\section*{When adding carbon dioxide unmakes methane}

Consider the ideal-gas equilibrium
\begin{equation}
\mathrm{CO_2+4H_2=CH_4+2H_2O}
\end{equation}
at fixed temperature $T$ and pressure $p$, with no other reaction. Stoichiometric numbers $\nu_i$ are negative for reactants, so $\Delta\nu=\sum_i\nu_i=-2$. With amounts $n_i$, total $n$ and mole fractions $x_i=n_i/n$,
\begin{equation}
Q=\left(\frac{p}{p^\circ}\right)^{\Delta\nu}\prod_i x_i^{\nu_i},\qquad
\frac{\partial\ln Q}{\partial n_j}=\frac{\nu_j}{n_j}-\frac{\Delta\nu}{n}.
\end{equation}

\subsection*{Which way does the reaction move?}

\textbf{Predict:} can adding a reactant drive the reaction backwards?

Along the extent $\xi$,
\begin{equation}
\frac{\partial\ln Q}{\partial\xi}=\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}>0
\end{equation}
by the Cauchy--Schwarz inequality, strict because the $\nu_i$ differ in sign. Keeping $Q=K$ after a small addition of $j$ therefore makes more $j$ when $\nu_j\,\partial\ln Q/\partial n_j<0$, that is, when
\begin{equation}
\nu_j\Delta\nu>0\quad\mbox{and}\quad x_j>\frac{\nu_j}{\Delta\nu}.
\end{equation}
For CO$_2$ the threshold is $1/2$. For H$_2$ it is 2, which no mole fraction reaches.

The scaled response $n\,\partial\ln Q/\partial n_{\mathrm{CO_2}}=2-1/x$, with $x=x_{\mathrm{CO_2}}$, has two limits. For $x\to0$ it is $-1/x$ with correction $+2$; for $x\to1$ it is $1-(1-x)$ to first order. It changes sign at $x=1/2$.

\subsection*{Two dimensionless parameters}

Feed $c$ moles of CO$_2$ per mole of H$_2$, without products, and let $z$ be the moles of CH$_4$ formed per mole of H$_2$ fed. Temperature and pressure enter through one group:
\begin{equation}
\kappa=K(T)\left(\frac{p}{p^\circ}\right)^2,\qquad
4z^3(1+c-2z)^2=\kappa(c-z)(1-4z)^4.
\label{eq:state}
\end{equation}

\textbf{Predict:} which $c$ gives the most methane from fixed hydrogen? Since
\begin{equation}
x_{\mathrm{CO_2}}-\frac12=\frac{c-1}{2(1+c-2z)},
\end{equation}
the threshold falls at $c=1$ for every $\kappa$. Thus $z$ rises up to $c=1$ and falls beyond it.

\textbf{Predict:} does the methane mole fraction $y=z/(1+c-2z)$ peak there too? The products occupy $3y$, so the weighted arithmetic--geometric mean inequality gives
\begin{equation}
4y^3=\kappa x_{\mathrm{CO_2}}x_{\mathrm{H_2}}^4
\le\kappa\frac{4^4}{5^5}(1-3y)^5,
\end{equation}
with equality at $x_{\mathrm{CO_2}}:x_{\mathrm{H_2}}=1:4$. The left side rises with $y$ and the right side falls, so $y$ is largest at equality. Reaction preserves a 1:4 ratio, so the optimal feed is $c=1/4$. For $a\mathrm A+b\mathrm B=g\mathrm P$ with no P in the feed, the same argument with $1-y$ in place of $1-3y$ gives the feed ratio $a:b$.

\subsection*{Limits of the yield}

\textbf{Little conversion} ($\kappa\to0$ at fixed $c$, or $c\to\infty$ at fixed $\kappa$). Expanding (\ref{eq:state}) gives
\begin{equation}
z\simeq z_0\left[1-\frac{z_0}{3}\left(\frac1c+16-\frac{4}{1+c}\right)\right],\quad
z_0=\left[\frac{\kappa c}{4(1+c)^2}\right]^{1/3}.
\end{equation}

\textbf{CO$_2$ exhausted} ($\kappa\to\infty$ at fixed $c<1/4$, or $c\to0$ at fixed $\kappa$):
\begin{equation}
z\simeq c-\frac{4c^3(1-c)^2}{\kappa(1-4c)^4}.
\end{equation}

\textbf{H$_2$ exhausted} ($\kappa\to\infty$ at fixed $c>1/4$):
\begin{equation}
z\simeq\frac14\left\{1-\frac12\left[\frac{(2c+1)^2}{\kappa(4c-1)}\right]^{1/4}\right\}.
\end{equation}

For small $\kappa$, the small-$c$ correction equals $c$ near $c=\sqrt\kappa/2$. For large $\kappa$, the large-$c$ form $z_0\simeq(\kappa/4c)^{1/3}$ meets $1/4$ at $c=16\kappa$.

\subsection*{At the optimal feed ratio}

Both exhaustion corrections diverge at $c=1/4$. There, with $s=3y$, equation (\ref{eq:state}) becomes
\begin{equation}
s^3=\frac{\kappa}{\kappa_*}(1-s)^5,\qquad \kappa_*=\frac{5^5}{12^3}.
\end{equation}

\textbf{Predict} the two power laws before reading on:
\begin{equation}
s\simeq\left\{\begin{array}{ll}
\sigma-\frac53\sigma^2,&\sigma=(\kappa/\kappa_*)^{1/3}\to0,\\[3pt]
1-\varepsilon+\frac35\varepsilon^2,&\varepsilon=(\kappa_*/\kappa)^{1/5}\to0.
\end{array}\right.
\end{equation}
The leading terms $\sigma$ and 1 meet at $\kappa=\kappa_*$, or $p_*=p^\circ\sqrt{\kappa_*/K}$. At low pressure $y\propto p^{2/3}$; at high pressure the unreacted mole fraction scales as $p^{-2/5}$.

\subsection*{Numbers for a model mixture}

Take an assumed $K=4$, referred to $p^\circ=1$ atm, and $p=5$ atm. Then $\kappa=100$, $\kappa_*=1.81$ and $p_*=0.672$ atm. Solving (\ref{eq:state}) gives:

\begin{center}
\begin{tabular}{ccc}
$c$ & $z$ & $y$\\ \hline
$1/4$ & 0.1896 & 0.218\\
$1$ & 0.2046 & 0.129\\
20 & 0.1827 & 0.00886
\end{tabular}
\end{center}

Going from the first row to the second raises the methane yield but lowers its mole fraction. Going on to the third lowers both: the added CO$_2$ has reversed part of the reaction. The last feed still lies below the large-$c$ crossover, $16\kappa=1600$. At $c=1/4$ the high-$\kappa$ expansion gives $y=0.224$, against 0.218 from the full equation.

Does the feed that makes the most methane also make the mixture richest in methane? The plot shows the yield $z$ and the mole fraction $y$ from the full equation against the feed ratio $c$, with $\kappa=100$ held fixed. The mole fraction peaks at $c=1/4$ and the yield only at $c=1$; between the two feeds added CO$_2$ still makes methane while diluting it, and beyond $c=1$ both curves fall.

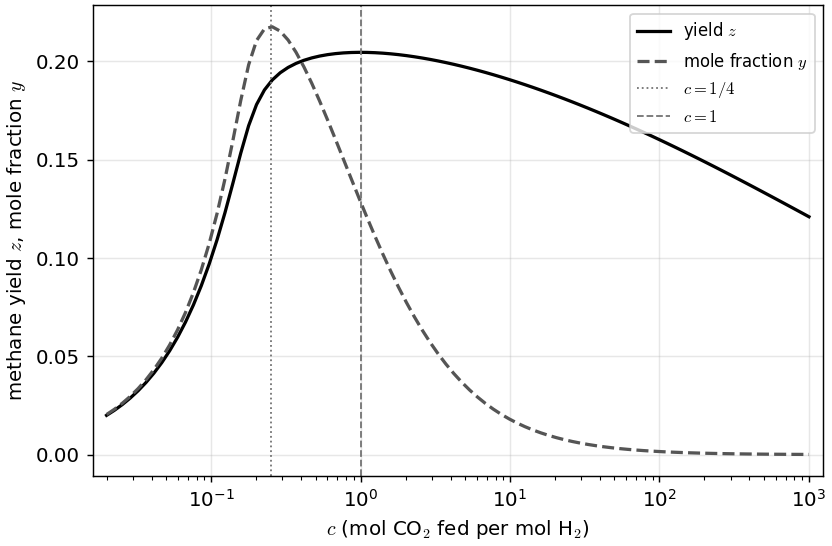

